# Series resistance of a layered die wall with interfaces and convection

## Model and conventions

I want the steady thermal resistance between the active face of a silicon die and the air that cools it, along a path through the die, a film of polymer grease and the base of an aluminium sink. I work with a general stack of $n$ plane layers and set $n=3$ at the end.

The coordinate $x$ runs from the junction plane $x_0=0$ toward the coolant, and $y,z$ are lateral. Layer $i$ occupies $x_{i-1}<x<x_i$ and has thickness $t_i=x_i-x_{i-1}$. Interface $j$ lies at $x_j$, for $j=1,\dots,n-1$, and the cooled face lies at $x_n$. I measure temperature from the fixed coolant temperature, $\theta=T-T_c$, and write $\theta_J$ for its value at the junction plane and $\theta_s$ for its value at the cooled face. The heat flux component $q_x$ is positive toward the coolant.

My premises are these.

1. **Geometry.** All layers have the same cross-section, of area $A$, and the side walls are adiabatic.
2. **Source.** The state is steady. A power $P>0$ enters the stack through $x=0$ with the uniform flux $q=P/A$, and no heat is generated elsewhere.
3. **Layers.** Fourier's law $\mathbf q=-k_i\nabla\theta$ holds in layer $i$, with a positive scalar conductivity $k_i$ that is independent of position and temperature.
4. **Interfaces.** An interface neither stores nor generates heat, nor carries it sideways, so $q_x$ is the same on its two sides. The temperature jumps by $[\theta]_j\equiv\theta(x_j^-)-\theta(x_j^+)=r_jq_x$. The constant $r_j>0$ is the resistance of unit area, in m² K/W.
5. **Coolant.** At the cooled face $q_x=h\theta_s$, with a constant $h>0$. I refer $h$ to the footprint $A$. For a finned sink it is therefore an effective coefficient that represents the fins and the air together.

I define the junction-to-coolant resistance as $R=\theta_J/P$. The result to be derived is

$$R=\frac{\rho}{A},\qquad \rho\equiv\sum_{i=1}^{n}\frac{t_i}{k_i}+\sum_{j=1}^{n-1}r_j+\frac1h. \tag{1}$$

The sum has $2n$ terms, one for each layer, one for each interface and one for the coolant. If $\rho_m$ is any one of them and $\Delta\theta_m$ is the temperature drop across that element, the second claim is

$$\Delta\theta_m=\frac{P}{A}\,\rho_m,\qquad \frac{\Delta\theta_m}{\theta_J}=\frac{\rho_m}{\rho}. \tag{2}$$

## Route 1: integrating the local heat balance

Here I take the temperature to be a function of $x$ alone. I find the flux first and the temperature afterwards.

**The flux.** Consider a slice between $x$ and $x+dx$ inside a layer. It receives the power $Aq_x(x)$ and gives up $Aq_x(x+dx)$. Nothing leaves through its sides, nothing is generated in it, and its energy does not change in time. Hence

$$\frac{dq_x}{dx}=0.$$

The flux is thus constant within each layer. By premise 4 it passes unchanged from one layer to the next, and by premise 2 it starts at $P/A$. It follows that

$$q_x=q=\frac PA \tag{3}$$

on every plane of the stack, the cooled face included.

**The drops.** In layer $i$, Fourier's law and (3) give $d\theta/dx=-q/k_i$. I integrate across the layer:

$$\theta(x_{i-1}^+)-\theta(x_i^-)=\int_{x_{i-1}}^{x_i}\frac{q}{k_i}\,dx=q\,\frac{t_i}{k_i}. \tag{4}$$

The interface law and the coolant law, with the same flux, give

$$[\theta]_j=q\,r_j,\qquad \theta_s=\frac qh. \tag{5}$$

**The sum.** I now add the drops in the order in which the heat meets them. Each temperature on either side of an interface appears twice, once as the end of one drop and once as the start of the next, and so does $\theta_s$. These cancel in pairs and leave the junction value:

$$\theta_J=\sum_{i=1}^{n}\left(\theta(x_{i-1}^+)-\theta(x_i^-)\right)+\sum_{j=1}^{n-1}[\theta]_j+\theta_s.$$

Inserting (4) and (5) gives $\theta_J=q\rho$. Division by $P=qA$ yields (1). Equations (4) and (5) are the first statement of (2), and dividing them by $\theta_J=q\rho$ gives the second.

**The profile.** Adding the drops from the coolant back to a point $x$ in layer $i$ gives the whole field:

$$\theta(x)=q\left(\frac{x_i-x}{k_i}+\sum_{l=i+1}^{n}\frac{t_l}{k_l}+\sum_{j=i}^{n-1}r_j+\frac1h\right), \tag{6}$$

where an empty sum is zero. The profile is straight within each layer, with slope $-q/k_i$, and steps down by $qr_j$ at each interface.

## Route 2: minimising a quadratic functional

This time I allow the temperature to depend on all three coordinates, and I make no statement about the flux inside the stack. I show that the steady field minimises a certain functional, and then find the minimum by algebra.

**The functional.** I call a field admissible if it is smooth within each layer; it may jump at the interfaces. For two admissible fields $u$ and $v$ I define

$$B(u,v)=\sum_i\int_{V_i}k_i\,\nabla u\cdot\nabla v\,dV+\sum_j\int_A\frac{[u]_j[v]_j}{r_j}\,dA+\int_A h\,u_sv_s\,dA,$$

$$L(v)=\int_A q_0\,v(0,y,z)\,dA.$$

Here $V_i$ is the volume of layer $i$, the subscript $s$ marks values on the cooled face, and $q_0(y,z)$ is the flux entering at the junction plane. Its integral is $P$, and for the moment I leave its shape free. The functional is

$$\Phi[u]=\tfrac12B(u,u)-L(u). \tag{7}$$

**The steady field is its minimiser.** The steady field obeys $\nabla\cdot(k_i\nabla\theta)=0$ in each layer. I multiply this by an admissible $v$, integrate over the layer and apply the divergence theorem. The adiabatic sides contribute nothing, so

$$\int_{V_i}k_i\nabla\theta\cdot\nabla v\,dV=\int_A(q_xv)_{x_{i-1}^+}\,dA-\int_A(q_xv)_{x_i^-}\,dA.$$

Now I sum over the layers. The junction plane gives $L(v)$. Interface $j$ gives the integral of $-q_x[v]_j$, in which $q_x=[\theta]_j/r_j$. The cooled face gives the integral of $-h\theta_sv_s$. Moving the last two kinds of term to the left, I obtain

$$B(\theta,v)=L(v)\quad\text{for every admissible }v. \tag{8}$$

Since $B$ is symmetric and bilinear, (8) removes the term linear in $v$ from $\Phi[\theta+v]$:

$$\Phi[\theta+v]=\Phi[\theta]+\tfrac12B(v,v).$$

With positive $k_i$, $r_j$ and $h$, the quantity $B(v,v)$ is a sum of non-negative terms. If it vanishes, $v$ is constant in each layer, has no jumps and is zero on the cooled face, so $v=0$ throughout. The steady field is therefore the unique minimiser of $\Phi$.

Setting $v=\theta$ in (8) gives $B(\theta,\theta)=L(\theta)$, which ties the minimum value to the junction temperature:

$$\Phi_{\min}=-\tfrac12L(\theta)=-\tfrac12P\,\bar\theta_J,\qquad \bar\theta_J\equiv\frac1P\int_Aq_0\,\theta(0,y,z)\,dA. \tag{9}$$

The quantity $\bar\theta_J$ is the power-weighted mean of the junction temperature rise.

**Finding the minimum.** I now put $q_0=q$, as in premise 2. Along any line parallel to $x$, every admissible field satisfies the identity

$$u(0,y,z)=-\sum_i\int_{x_{i-1}}^{x_i}\partial_xu\,dx+\sum_j[u]_j+u_s.$$

With it I distribute the source term $L(u)$ over the layers, the interfaces and the cooled face. Each element then carries one quadratic and one linear term, and I complete the squares:

$$\tfrac12k_i(\partial_xu)^2+q\,\partial_xu=\frac{k_i}{2}\left(\partial_xu+\frac q{k_i}\right)^2-\frac{q^2}{2k_i},$$

$$\frac{[u]_j^2}{2r_j}-q[u]_j=\frac{([u]_j-qr_j)^2}{2r_j}-\frac{q^2r_j}{2},$$

$$\tfrac12hu_s^2-qu_s=\frac h2\left(u_s-\frac qh\right)^2-\frac{q^2}{2h}.$$

The first remainder is integrated over the volume $At_i$ and the other two over the area $A$. Together they make $-\tfrac12Aq^2\rho$, with $\rho$ as defined in (1). Writing $\nabla_\perp$ for the lateral gradient, I have

$$\begin{aligned}\Phi[u]={}&\sum_i\int_{V_i}\frac{k_i}{2}\left\{\left(\partial_xu+\frac q{k_i}\right)^2+|\nabla_\perp u|^2\right\}dV\\&+\sum_j\int_A\frac{([u]_j-qr_j)^2}{2r_j}\,dA+\int_A\frac h2\left(u_s-\frac qh\right)^2dA-\frac{P^2\rho}{2A}.\end{aligned} \tag{10}$$

All the squares can be made to vanish together. I set $u_s=q/h$ and work inward, with slope $-q/k_i$ in each layer, jump $qr_j$ at each interface and no lateral variation. The field built in this way is admissible, so it is the minimiser, and

$$\Phi_{\min}=-\frac{P^2\rho}{2A}. \tag{11}$$

The minimiser is laterally uniform, so $\bar\theta_J=\theta_J$. Comparing (9) with (11) gives $\theta_J=P\rho/A$, which is (1). The conditions for the separate squares to vanish say that the drops are $qt_i/k_i$, $qr_j$ and $q/h$, which is (2).

## What each route assumes

**Both routes** rest on premises 1 to 5, and these set the range of validity of (1) and (2). The common cross-section lets a single factor $1/A$ stand outside the sum. The steady state and the absence of internal sources make the flux divergence-free. The constancy of $k_i$, $r_j$ and $h$ makes $R$ independent of $P$ and $T_c$. The power $P$ in $R=\theta_J/P$ is the power that enters this stack.

**Route 1** adds the assumption that the field depends on $x$ alone. Its central step is the local conservation statement (3), after which each element is treated separately. It needs no assumption that a solution exists, because it constructs one. The field (6) has no lateral gradient, so it also satisfies the three-dimensional equation and the adiabatic side condition. This route does not address whether a second, laterally varying solution could exist.

**Route 2** does without the one-dimensional assumption and obtains lateral uniformity from the term $|\nabla_\perp u|^2$ in (10). In its place it assumes that a steady field exists and is regular enough for the divergence theorem. It uses the linearity of the three transport laws to make $B$ bilinear, and the positive signs of $k_i$, $r_j$ and $h$ to make the stationary point a unique minimum. Route 1 thus supplies existence and Route 2 supplies uniqueness, so (6) is the one regular steady solution under the five premises.

**Uniformity of the source** enters the two routes at different stages. Route 1 needs it from the start, whereas Route 2 reaches (9) without it. I can therefore draw a further result for any flux map $q_0(y,z)\ge0$ of total power $P$. I take the field (6), with $q=P/A$, as a trial field $u$. Its junction value is $PR$ at every point, so $L(u)=P^2R$ whatever the map. Direct substitution gives $B(u,u)=Aq^2\rho=P^2R$, and hence $\Phi[u]=-\tfrac12P^2R$. The true minimum (9) cannot lie above this value, so

$$\max_{y,z}\theta(0,y,z)\ \ge\ \bar\theta_J\ \ge\ PR. \tag{12}$$

With the other premises kept, the series formula is a lower bound on the hot-spot temperature rise for any such distribution of the same power.

## Numbers for a model die, grease film and sink

I take a footprint of 4 cm², a power of 40 W and air at 300 K, so that $q$ is 10 W/cm². The die is 0.5 mm thick. For its conductivity I use the compiled value for silicon, 130 W/(m K) (Ioffe Institute), and hold it constant as premise 3 requires.

The remaining values are assumed parameters of the model, and the results that follow belong to that model:

- The grease film has a thickness of 0.05 mm and a conductivity of 4 W/(m K).
- The base that stands for the aluminium sink has a thickness of 3 mm, a conductivity of 200 W/(m K) and the same footprint as the die.
- The die–grease interface has $r_1$ = 6 mm² K/W, and the grease–base interface has $r_2$ = 4 mm² K/W.
- The fins and air have an effective coefficient $h$ = 2500 W/(m² K), referred to the footprint.

Equations (1) and (2) give the following budget.

| Element | Term | $\rho_m$ (mm² K/W) | Drop (K) | Share (%) |
|---|---|---|---|---|
| Silicon die | $t_1/k_1$ | 3.85 | 0.38 | 0.9 |
| Die–grease interface | $r_1$ | 6.00 | 0.60 | 1.4 |
| Grease film | $t_2/k_2$ | 12.50 | 1.25 | 2.8 |
| Grease–base interface | $r_2$ | 4.00 | 0.40 | 0.9 |
| Sink base | $t_3/k_3$ | 15.00 | 1.50 | 3.4 |
| Fins and air | $1/h$ | 400.00 | 40.00 | 90.6 |
| Total | $\rho$ | 441.35 | 44.13 | 100.0 |

The resistance is $R$ = 1.10 K/W, and the junction sits at 344.1 K. By (12), a non-uniform map of the same power has a peak junction temperature at least this high.

The drop across a layer is set by the ratio $t_i/k_i$. The grease film is thinner than the die, yet its drop is 3.25 times as large.

Because $R$ is linear in each term, removing a fraction of one term lowers $R$ by that fraction of the term's share. The coolant term is the largest in this model, and doubling $h$ lowers $R$ by 45.3 %. Eliminating the grease film together with both of its interfaces lowers $R$ by the smaller amount of 5.10 %, which is therefore the upper limit on what any improvement of that joint can gain with the other terms fixed.

Compared with the full stack, the stack without the grease joint and the coolant term $1/(hA)$ alone both have only slightly less resistance at the model value $h$ = 2500 W/(m² K), but the three curves separate as $h$ rises with all other parameters fixed. The coolant term equals the sum of the layer and interface terms at $h$ = 2.4 × 10⁴ W/(m² K), and beyond this the full resistance levels off toward 0.103 K/W. In that limit removing the joint would lower $R$ by 54 %, so its small effect in this model comes from the dominance of the coolant term.

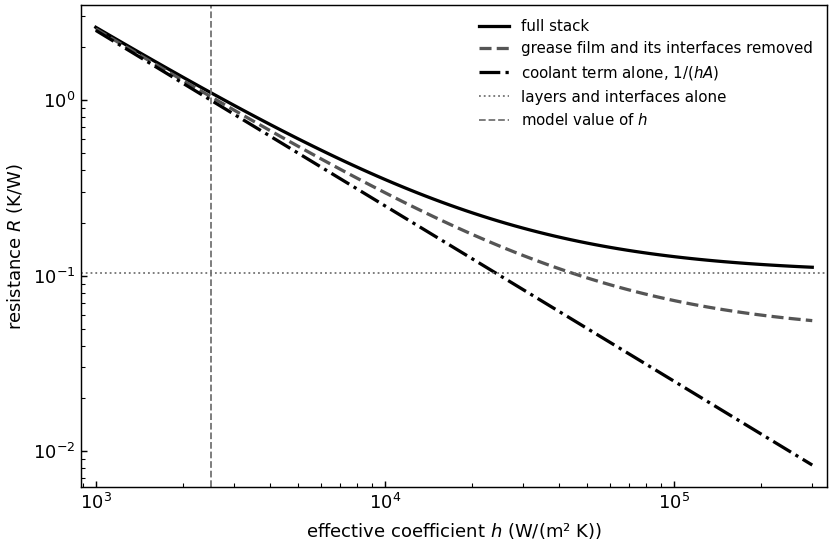

